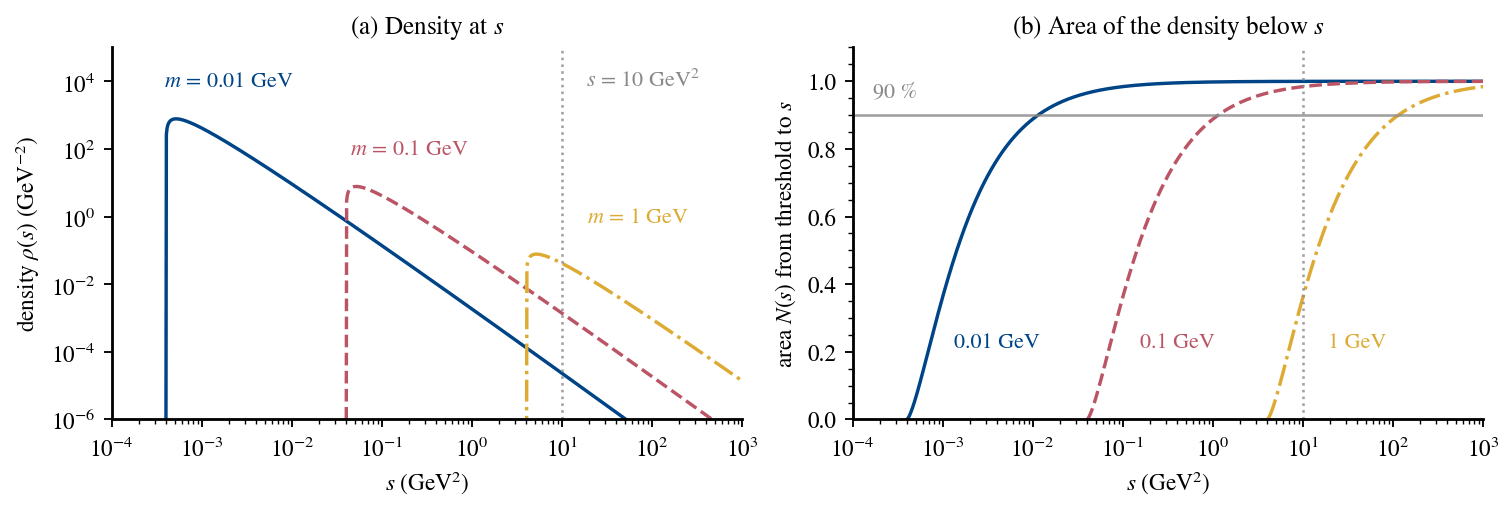

**Purpose.** We want to test a new numerical code on the axial anomaly, the quantum term that breaks conservation of the axial current. The code will sample the density $\rho(s)$ in uniform steps of 0.01 GeV² and stop at $s=10$ GeV². The fermion mass $m$ is ours to choose, and the run should collect at least 90 % of the area without an extrapolated tail.

**What the curves represent.** They are one-loop results for a single charged fermion and two real photons. Here $s$ is the squared centre-of-mass energy of the intermediate fermion pair. The full area under $\rho$ is 1 for every nonzero mass, and it fixes the anomaly's coefficient.

**Choosing the mass.** Follow the dotted line in both panels. The mass with the highest density there has collected the least area, so signal strength at the endpoint is a poor guide. Panel (b) gives a better one: its curves have one shape, shifted by two decades for each factor of ten in mass, because the area depends only on $s/m^2$. Read the value $s_{90}$ where the dashed curve meets the 90 % line. The heaviest acceptable mass is then

$$m_{\max}=0.1\ \text{GeV}\,\sqrt{\frac{10\ \text{GeV}^2}{s_{90}}},$$

which comes out just under 0.3 GeV.

Going much lighter has a cost. At 0.01 GeV, the first step alone would span most of the blue curve's rise.

**Setting: $m=0.25$ GeV.** The pair threshold, $4m^2$, is 0.25 GeV², leaving 975 steps up to the endpoint.

**Pass mark.** By the same scaling, the run must return the height of the dashed curve at $10\times(0.1/0.25)^2=1.6$ GeV². Read it before starting.

**Second run.** Double the mass, move the endpoint to 40 GeV² and keep the step. The area should repeat. If it changes, suspect the step size first; if both runs miss by the same factor, check the normalisation of $\rho$.